\section*{The stockholder partition from minimum information loss}

Let $\rho(\mathbf r)>0$ be an electron number density with $\int\rho\,d^3r=N$. A \emph{partition} is a set of densities $\rho_A\ge0$, one for each atom or fragment $A$, with $\sum_A\rho_A=\rho$ at every point. Each fragment has a reference density $\rho_A^0>0$, and the sum $\rho^0=\sum_A\rho_A^0$ is called the promolecule. The populations are $N_A=\int\rho_A\,d^3r$ and $N_A^0=\int\rho_A^0\,d^3r$, with $\sum_AN_A^0=N$. The information loss of a partition is
\begin{equation}\label{eq:loss}
I=\sum_A\int\rho_A\ln\frac{\rho_A}{\rho_A^0}\,d^3r .
\end{equation}
Logarithms are natural, $0\ln0=0$, and all integrals are taken to be finite. In a crystal they run over one primitive cell. Charges are in units of the elementary charge.

\subsection*{1. A model of rocksalt MgO with two regions}

Take the magnesium sublattice as one fragment and the oxygen sublattice as the other, and count electrons per formula unit. Leave the core electrons with their nuclei. Neutral Mg then brings 2 electrons and neutral O brings 6, so $N=8$ and the charge of magnesium is $q=2-N_{\mathrm{Mg}}$.

Divide the primitive cell into region 1, around Mg, and region 2, around O, and let every density be uniform within each region. The crystal has $n_1$ electrons in region 1 and $n_2=N-n_1$ in region 2. The Mg reference holds $m$ electrons, with $0<m<N$, and puts a fraction $a$ of them in region 1. The O reference holds the other $N-m$ and puts a fraction $b$ of them there, with $0<b<a<1$. The reference contents of the regions, $u_i$ for Mg and $v_i$ for O, are
\begin{equation}\label{eq:refs}
u_1=ma,\quad u_2=m(1-a),\quad v_1=(N-m)b,\quad v_2=(N-m)(1-b),
\end{equation}
and the promolecule contains $p_i=u_i+v_i$.

The assumed parameters are $a=0.6$, $b=0.04$ and $n_1=0.5$. Every number below rests on them and belongs to the model, not to the real crystal. Neutral references, $m=2$, give:

\begin{center}
\begin{tabular}{lcccc}
region & Mg reference $u_i$ & O reference $v_i$ & promolecule $p_i$ & crystal $n_i$\\
\hline
1 & 1.20 & 0.24 & 1.44 & 0.50\\
2 & 0.80 & 5.76 & 6.56 & 7.50
\end{tabular}
\end{center}

A partition is fixed by two numbers, the shares $x_i$ given to Mg, with $0\le x_i\le n_i$. Oxygen receives $n_i-x_i$. The volume of a region cancels in the ratio of two densities, so Eq.~\eqref{eq:loss} becomes
\begin{equation}\label{eq:model}
I=f_1(x_1)+f_2(x_2),\qquad
f_i(x)=x\ln\frac{x}{u_i}+(n_i-x)\ln\frac{n_i-x}{v_i}.
\end{equation}

\subsection*{2. Minimising the loss}

\textbf{Predict.} Region 1 holds fewer electrons than the promolecule puts there. Does the minimum take the same number of electrons from both references, or the same fraction? Differentiate $f_1$ before reading on.

\textbf{Answer.} The two regions are independent, and
\begin{equation}\label{eq:deriv}
f_i'(x)=\ln\frac{x\,v_i}{(n_i-x)\,u_i},\qquad
f_i''(x)=\frac1x+\frac1{n_i-x}>0 .
\end{equation}
The slope rises from $-\infty$ at $x=0$ to $+\infty$ at $x=n_i$, so there is one minimum, and it is interior. At that point $x_i/u_i=(n_i-x_i)/v_i$: both references change by the same fraction. Solving gives
\begin{equation}\label{eq:stock}
x_i=w_i\,n_i,\qquad w_i=\frac{u_i}{u_i+v_i}.
\end{equation}
This is Hirshfeld's stockholder rule: each fragment receives the same fraction of the actual density as it contributes to the promolecule. Both logarithms in $f_i$ now equal $\ln(n_i/p_i)$, so the minimum loss is
\begin{equation}\label{eq:Jmodel}
J=\sum_{i=1}^2 n_i\ln\frac{n_i}{p_i}.
\end{equation}
With neutral references the weights are $w_1=0.833$ and $w_2=0.122$, the Mg shares are $x_1=0.417$ and $x_2=0.915$, and $J=0.475$.

\textbf{Predict.} Relative to the promolecule, $p_1-n_1=0.94$ electrons have moved from region 1 to region 2. Is the charge of Mg equal to this number, larger, or smaller?

\textbf{Answer.} It is smaller. Magnesium bears the fraction $w_1$ of the deficit in region 1 and regains the fraction $w_2$ of the surplus in region 2. Since $\sum_iw_ip_i=m$ and $n_2-p_2=-(n_1-p_1)$,
\begin{equation}\label{eq:transfer}
N_{\mathrm{Mg}}-m=(w_1-w_2)(n_1-p_1).
\end{equation}
Inserting Eq.~\eqref{eq:refs} gives
\begin{equation}\label{eq:contrast}
w_1-w_2=\frac{u_1v_2-u_2v_1}{p_1p_2}=\frac{m(N-m)(a-b)}{p_1p_2}.
\end{equation}
This difference is positive, and it is less than 1 because both weights lie between 0 and 1. For $m=2$ the population is $N_{\mathrm{Mg}}=1.33$ and the Hirshfeld charge is $q_{\mathrm H}=0.669$.

With a single region, Eq.~\eqref{eq:stock} would give $N_{\mathrm{Mg}}=Nm/N=m$, and no charge would be transferred. With a single fragment there would be nothing to share. Two fragments and two regions are therefore the smallest model with a nonzero stockholder charge from neutral references.

\subsection*{3. Prescribing a population}

Keep the references fixed and require $x_1+x_2=M$, with $0<M<N$. The oxygen population is then $N-M$.

\textbf{Predict.} The constraint couples the regions. Does it add a constant to the shares, multiply the shares by a constant, or multiply a reference by a constant?

\textbf{Answer.} It multiplies a reference. With a Lagrange multiplier $\lambda$, make $I-\lambda(x_1+x_2-M)$ stationary. Then $f_i'(x_i)=\lambda$ in both regions, and with $c=e^\lambda$ Eq.~\eqref{eq:deriv} gives
\begin{equation}\label{eq:scaled}
x_i=n_i\,\frac{c\,u_i}{c\,u_i+v_i}.
\end{equation}
This is the stockholder rule with $u_i$ replaced by $cu_i$. Because $I$ is strictly convex and the constraint is linear, the stationary point is the constrained minimum. Clearing the denominators in $x_1+x_2=M$ yields
\begin{equation}\label{eq:quadratic}
(N-M)u_1u_2\,c^2+Bc-Mv_1v_2=0,
\end{equation}
where $B=(n_1-M)u_1v_2+(n_2-M)u_2v_1$. The product of the roots is negative, so one root is positive:
\begin{equation}\label{eq:root}
c=\frac{-B+\sqrt{B^2+4M(N-M)u_1u_2v_1v_2}}{2(N-M)u_1u_2}.
\end{equation}
Substituting Eq.~\eqref{eq:scaled} into Eq.~\eqref{eq:model} gives the constrained loss,
\begin{equation}\label{eq:cost}
I_M=\sum_{i=1}^2n_i\ln\frac{n_i}{cu_i+v_i}+M\ln c,
\qquad \frac{dI_M}{dM}=\ln c .
\end{equation}
The second relation follows because the partial derivative of the first with respect to $c$ is $(M-x_1-x_2)/c=0$.

\textbf{Predict.} Force the atoms to be neutral, $M=2$, with neutral references. Is $c$ equal to 1, since the populations now match those of the references?

\textbf{Answer.} No. The value $c=1$ gives $N_{\mathrm{Mg}}=1.33$, which is below 2. Each share in Eq.~\eqref{eq:scaled} grows with $c$, so $c$ must exceed 1. Equation~\eqref{eq:root} gives $c=1.87$, and the loss rises from $0.475$ to $I_M=0.698$.

\subsection*{4. Letting the references follow the result}

The iterative Hirshfeld scheme needs a reference density for each value of the population. It partitions the density without a population constraint, replaces each reference by the one with the population just found, and repeats. Its fixed point satisfies
\begin{equation}\label{eq:self}
N_A=N_A^0\quad\text{for every }A.
\end{equation}
In Section 3 this equality was enforced by a multiplier at fixed references. Here the references change until it holds with $c=1$.

Take Eq.~\eqref{eq:refs} as the family of references, with $a$ and $b$ independent of $m$. This is a further premise: a reference keeps its shape when it is charged. The iteration is
\begin{equation}\label{eq:map}
m_{k+1}=T(m_k),\qquad T(m)=\frac{n_1ma}{p_1(m)}+\frac{n_2m(1-a)}{p_2(m)},
\end{equation}
with $p_1(m)=Nb+(a-b)m$ and $p_2(m)=N-p_1(m)$.

\textbf{Predict.} Use Eq.~\eqref{eq:transfer} to find the fixed point without iterating. Which of its two factors can vanish?

\textbf{Answer.} By Eq.~\eqref{eq:contrast}, $w_1-w_2$ is positive for $0<m<N$. A fixed point in that interval therefore needs $p_1=n_1$, which gives
\begin{equation}\label{eq:fixed}
m^*=\frac{n_1-Nb}{a-b}.
\end{equation}
It lies in the interval when $Nb<n_1<Na$, as it does for the assumed parameters. The result is $m^*=0.321$, with charge $q^*=2-m^*=1.68$. The promolecule now equals the crystal density in both regions, so $J=0$.

\textbf{Predict.} Does the iteration reach $m^*$, and can it overshoot?

\textbf{Answer.} Write $n_1-p_1=(a-b)(m^*-m)$ and combine Eqs.~\eqref{eq:transfer} and \eqref{eq:contrast}:
\begin{equation}\label{eq:step}
T(m)-m=K(m)\,(m^*-m),\qquad K(m)=\frac{m(N-m)(a-b)^2}{p_1p_2}.
\end{equation}
Expanding the product in the denominator gives
\begin{equation}
p_1p_2=m(N-m)(a-b)^2+N\bigl[ma(1-a)+(N-m)b(1-b)\bigr].
\end{equation}
The bracket is positive, so $0<K<1$. Each step covers a fraction $K$ of the remaining distance and cannot overshoot. The sequence is monotonic and bounded, and its limit is a fixed point between $m_0$ and $m^*$. That limit is $m^*$ for every start with $0<m_0<N$. From neutral references the first steps are:

\begin{center}
\begin{tabular}{cccc}
$k$ & $m_k$ & $K(m_k)$ & $J(m_k)$\\
\hline
0 & 2.000 & 0.398 & 0.475\\
1 & 1.331 & 0.377 & 0.210\\
2 & 0.951 & 0.345 & 0.094\\
3 & 0.734 & 0.315 & 0.045\\
$\infty$ & 0.321 & 0.206 & 0
\end{tabular}
\end{center}

The ratio of successive distances from $m^*$ tends to $1-K(m^*)=0.794$. Setting $m=2$ in Eq.~\eqref{eq:step} relates the two charges:
\begin{equation}
q_{\mathrm H}=K(2)\,q^* .
\end{equation}
In this model the charge from neutral references thus has the same sign as the self-consistent charge and is smaller in magnitude.

\textbf{Predict.} Can the neutral references of Section 3 reproduce the self-consistent partition?

\textbf{Answer.} Yes. Going from $m=2$ to $m^*$ multiplies the Mg reference by $m^*/2$ and the O reference by $(8-m^*)/6$. The weights depend on the ratio of these factors, $c=3m^*/(8-m^*)=0.126$, and Eq.~\eqref{eq:root} returns this value for $M=m^*$.

Prescribing the population at fixed neutral references costs $I_M$, which the figure compares with the unconstrained loss $J(m)$ from references of varying population, both for $a=0.6$, $b=0.04$ and $n_1=0.5$. The curve $I_M$ has its minimum at the Hirshfeld population, $M=1.33$, where it equals $J(2)=0.475$, so any other prescribed population raises the loss. Changing the references can lower it: $J(m)$ falls from that same value at $m=2$ to zero at $m^*=0.321$.

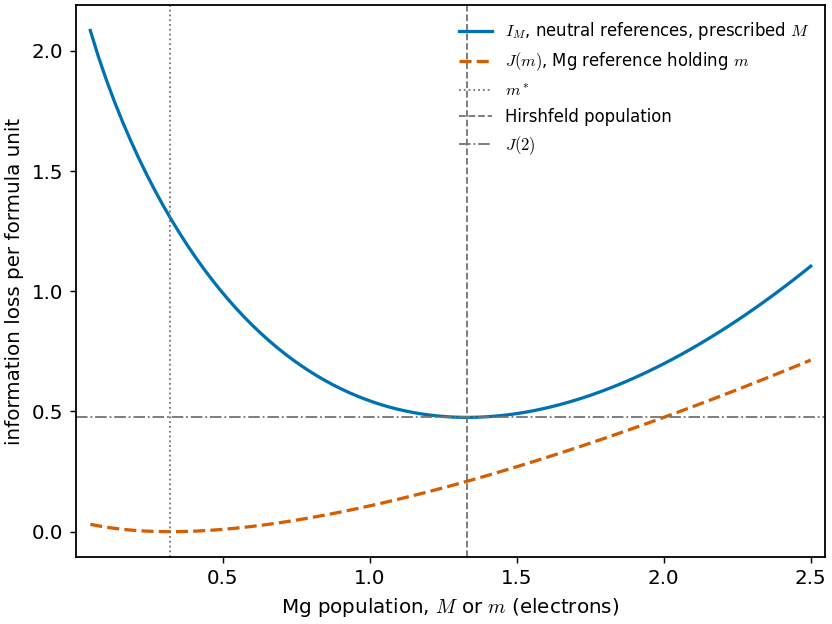

The same crystal density has now been divided in three ways. Each loss in the table is measured from the references named in its row.

\begin{center}
\begin{tabular}{llcccc}
partition & references & $x_1$ & $x_2$ & $q$ & loss\\
\hline
unconstrained & neutral & 0.417 & 0.915 & 0.669 & 0.475\\
constrained, $M=2$ & neutral & 0.452 & 1.548 & 0 & 0.698\\
self-consistent & $m=m^*$ & 0.193 & 0.129 & 1.679 & 0
\end{tabular}
\end{center}

\subsection*{5. Comparison with the general statement}

\textbf{Predict.} Replace the two regions by a continuum and allow any number of fragments. What become of Eqs.~\eqref{eq:stock}, \eqref{eq:Jmodel} and \eqref{eq:scaled}?

\textbf{Answer.} They keep their form. Define
\begin{equation}\label{eq:general}
\rho_A^{\mathrm H}=\rho\,\frac{\rho_A^0}{\sum_B\rho_B^0}.
\end{equation}
For any partition, $\ln(\rho_A/\rho_A^0)=\ln(\rho/\rho^0)+\ln(\rho_A/\rho_A^{\mathrm H})$, and therefore
\begin{equation}\label{eq:split}
I=J+\sum_A\int\rho_A\ln\frac{\rho_A}{\rho_A^{\mathrm H}}\,d^3r,
\qquad J=\int\rho\ln\frac{\rho}{\rho^0}\,d^3r .
\end{equation}
The inequality $t\ln t\ge t-1$, with equality at $t=1$ alone, bounds each integrand in the sum from below by $\rho_A-\rho_A^{\mathrm H}$. These bounds add to zero at every point. Hence $I\ge J$, and equality requires $\rho_A=\rho_A^{\mathrm H}$ almost everywhere. Equation~\eqref{eq:general} is the minimiser, and for densities uniform in two regions it reduces to Eq.~\eqref{eq:stock}.

This proof does not use the normalisation of the references. Replacing each $\rho_A^0$ by $c_A\rho_A^0$, with constants $c_A>0$, changes $I$ by $-\sum_AN_A\ln c_A$. That change is the same for all partitions with prescribed populations, so the constrained minimiser is
\begin{equation}
\rho_A=\rho\,\frac{c_A\rho_A^0}{\sum_Bc_B\rho_B^0},
\end{equation}
provided the constants are chosen to give those populations. A common factor cancels, which leaves the single constant $c=c_{\mathrm{Mg}}/c_{\mathrm O}$ of the model.

\textbf{Predict.} In the model the fixed point has the least possible loss, $J=0$. Does it minimise $J$ in general, and is the minimum zero?

\textbf{Answer.} For references of fixed shape it minimises $J$, but the minimum need not vanish. Write $\rho_A^0=N_A^0\sigma_A$ with $\int\sigma_A\,d^3r=1$. If the shapes $\sigma_A$ are fixed,
\begin{equation}\label{eq:grad}
\frac{\partial J}{\partial N_A^0}=-\int\frac{\rho\,\sigma_A}{\rho^0}\,d^3r=-\frac{N_A}{N_A^0},
\end{equation}
where $N_A$ is the stockholder population. Stationarity at positive $N_A^0$ with $\sum_AN_A^0=N$ requires the same ratio $N_A/N_A^0$ for all fragments. Both sets of populations add to $N$, so that ratio is 1, which is Eq.~\eqref{eq:self}. Since $\rho^0$ is linear in the $N_A^0$ and $-\ln$ is convex, $J$ is convex and the stationary point is a minimum.

If the shapes depend on the populations, Eq.~\eqref{eq:grad} gains the term $-N_A^0\int(\rho/\rho^0)(\partial\sigma_A/\partial N_A^0)\,d^3r$. Equation~\eqref{eq:self} still defines the fixed point, but $J$ is stationary there just when this term has the same value for all fragments.

To see that the minimum can be positive, cut region 2 into two halves of equal volume. Leave the references uniform and give the halves $n_2(1\pm\delta)/2$ electrons, with $0<\delta<1$. Both halves have the weight $w_2$, so the populations, the map $T$ and the fixed point $m^*$ are unchanged. The loss at the fixed point becomes
\begin{equation}
J(m^*)=\frac{n_2}{2}\bigl[(1+\delta)\ln(1+\delta)+(1-\delta)\ln(1-\delta)\bigr],
\end{equation}
which is $0.151$ for an assumed $\delta=0.2$. With two regions, one adjustable population could match the one independent number $n_1$. With three, the populations still equal those of the references, while the promolecule differs from the crystal density.